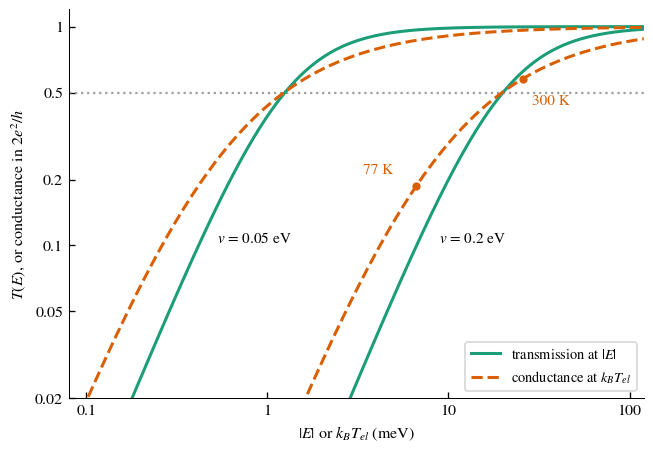

An infinite chain with hopping $t=1$ eV carries one extra orbital, attached to a single site with coupling $v$. In this coherent one-electron model, without repulsion on the side orbital, the transmission $T(E)$ vanishes at mid-band, $E=0$. The dashed curves give the linear conductance with the Fermi level at that zero, against electron temperature $T_{el}$.

A third chain, identical except for $v$, reaches a conductance of $0.5\times 2e^2/h$ at 58 K, where $k_BT_{el}=5.0$ meV. What are its $v$ and the full width of its dip in $T(E)$, measured at $T=1/2$?

- **A.** 0.10 eV, 5 meV
- **B.** 0.08 eV, 10 meV
- **C.** 0.10 eV, 10 meV
- **D.** 0.13 eV, 18 meV

**Answer: C.** Within each pair, solid and dashed curves meet almost on the dotted line. The thermal energy at half conductance therefore gives the dip's half-width, here 5 meV, and the full width is 10 meV. For $v$, locate 5 meV on the logarithmic axis: it lies midway between the two crossings. Since the half-width follows the power law $v^2/2t$, $v$ is the geometric mean $\sqrt{0.05\times0.2}=0.10$ eV.

The crossing reflects two opposing effects of thermal averaging. Deep in the dip, electrons farther from the zero raise the conductance above $T(E)$ at $|E|=k_BT_{el}$. Well outside it, electrons still inside the dip pull it below. For this line shape the two balance close to one half.

**Why the others fail**

- **A** counts only one side of the zero. The axis shows $|E|$, and the dip extends equally to negative energies.
- **B** interpolates $v$ linearly between the crossings. With $v=0.08$ eV the half-width would be only 3.2 meV.
- **D** takes the horizontal offset from the bottom of the figure, where it approaches a factor $\pi/\sqrt3\approx1.8$, and applies it at half height. There the offset has closed.